QUESTION: How much does precursor depletion widen a silicon oxide spot written by an electron beam?

I hold a Gaussian electron beam still on a flat surface under tetraethoxysilane (TEOS) vapour and want the full width at half maximum (FWHM), W, of the steady growth rate. The beam has FWHM w = 20 nm and current I = 1 × 10⁻¹⁰ A. The vapour is an ideal gas at 0.1 Pa and 300 K, with molecular mass 208.33 amu.

My model has no surface diffusion. Molecules arrive with uniform flux J and stick to empty sites with probability s. They desorb after a mean residence time τ, or are dissociated at the rate σf, where f(r) is the electron flux. Each dissociation leaves the same volume v of oxide and frees its site at once. The assumed parameters are s = 1, site density n_m = 2 × 10¹⁴ cm⁻², τ = 1 × 10⁻⁴ s and σ = 1 × 10⁻¹⁶ cm².

What is W/w?

ANSWER

Two numbers are needed first. Kinetic theory gives the arrival flux

J = P/√(2π m k_B T) = 1.05 × 10¹⁷ cm⁻² s⁻¹.

The beam profile is f(r) = f₀ exp(−4 ln 2 · r²/w²). Its integral over the surface is π w² f₀/(4 ln 2), which must equal I/e, so

f₀ = 4 ln 2 · I/(π e w²) = 1.38 × 10²⁰ cm⁻² s⁻¹.

WRONG ATTEMPT (the result below is wrong)

Line 1. An empty site is refilled at the rate sJ/n_m, so the refresh rate is k′ = sJ/n_m.

Line 2. In the steady state, refilling balances dissociation: sJ(1 − n/n_m) = σfn. Hence n = sJ/(k′ + σf).

Line 3. The growth rate vσfn falls to half its central value where f/f₀ = 1/(2 + β′), with β′ = σf₀/k′.

Line 4. For the Gaussian beam this gives W′/w = √[log₂(2 + β′)]. With β′ = 26.1, the ratio is 2.19 and W′ = 43.9 nm.

THE SYMPTOM

Switch the beam off in line 2. With f = 0 it gives n = n_m, a full monolayer, for any J above zero.

Now count molecules. A full layer would lose n_m/τ = 2.00 × 10¹⁸ cm⁻² s⁻¹ by desorption, while the arriving flux can supply at most sJ = 1.05 × 10¹⁷ cm⁻² s⁻¹. The loss exceeds the supply, so the layer cannot be steady.

THE FAULTY LINE

It is line 1; line 2 inherits the error. The refresh rate is the rate at which the coverage returns to its undisturbed value, and desorption contributes to it. With the beam off,

dn/dt = sJ(1 − n/n_m) − n/τ = sJ − kn, where k = sJ/n_m + 1/τ.

The solution is n(t) = n₀ + [n(0) − n₀] exp(−kt), with n₀ = sJ/k. Desorption lowers the coverage n₀ and also speeds the return to it.

MENDED DERIVATION

With the beam on, the steady balance is

0 = sJ − kn − σfn, so n = sJ/(k + σf).

The growth rate is therefore

R(r) = vσfn = v sJ · σf/(k + σf).

Put x = f/f₀ and β = σf₀/k. Then R is proportional to x/(1 + βx), and its central value corresponds to 1/(1 + β). Half maximum requires

x/(1 + βx) = 1/[2(1 + β)]
2x(1 + β) = 1 + βx
x = 1/(2 + β).

The half-maximum radius is r = W/2, where the Gaussian gives x = exp[−ln 2 · (W/w)²] = 2^(−(W/w)²). Equating the two expressions for x gives

W/w = √[log₂(2 + β)], β = σf₀/(sJ/n_m + 1/τ).

As β → 0 the deposit takes the width of the beam. As β grows, the centre is starved relative to the flanks: the central coverage is n₀/(1 + β), and the profile widens.

The limit J → 0 separates the two results. The mended ratio tends to √[log₂(2 + σf₀τ)], which is finite, because desorption still refreshes the layer. The ratio in line 4 grows without bound.

The pressure P, which sets J, is varied in the plot of both width ratios, while the beam, the temperature and the assumed parameters s, n_m, τ and σ keep the values in the question. Towards low pressure the mended ratio levels off, whereas the ratio in line 4 keeps climbing. Towards high pressure the two curves merge and approach 1, the width of the beam itself.

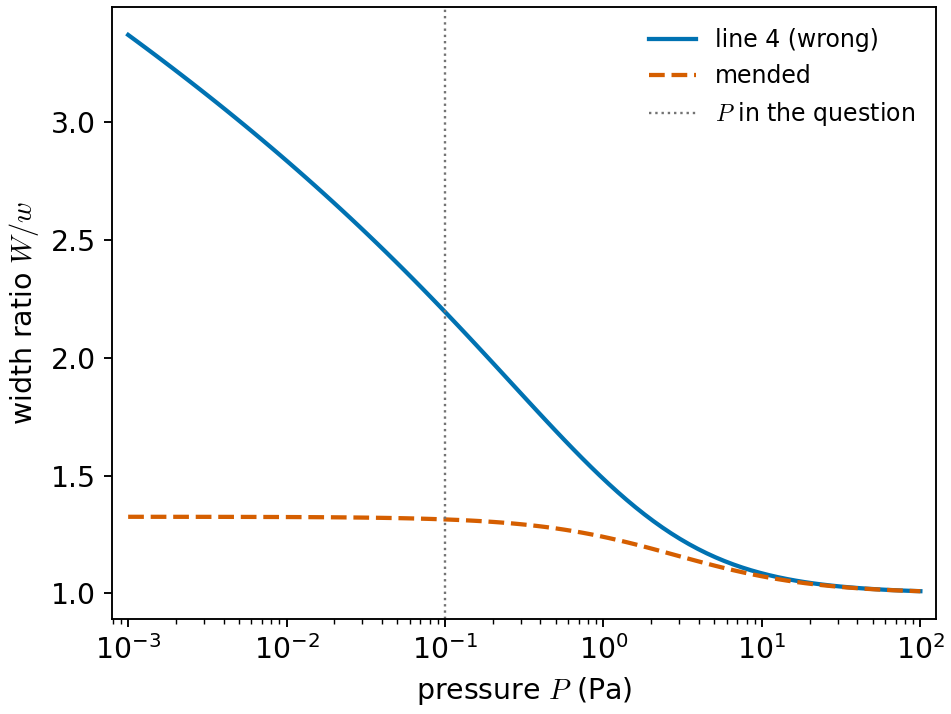

SIZE OF THE ERROR

For the TEOS model in the question:

sJ/n_m = 527 s⁻¹
1/τ = 10000 s⁻¹
σf₀ = 1.38 × 10⁴ s⁻¹

                      wrong          mended
depletion parameter   26.1          1.31
W/w                   2.19          1.31
W                     43.9 nm        26.3 nm

The attempt overstates the deposit width by 67.0 %, or 17.6 nm.

The sign of the error does not depend on these parameters. From the two definitions,

β′/β = 1 + n_m/(sJτ),

which exceeds 1 for every finite τ. Since the width rises with β, leaving desorption out of the refresh rate makes the predicted deposit too wide whenever the beam is on.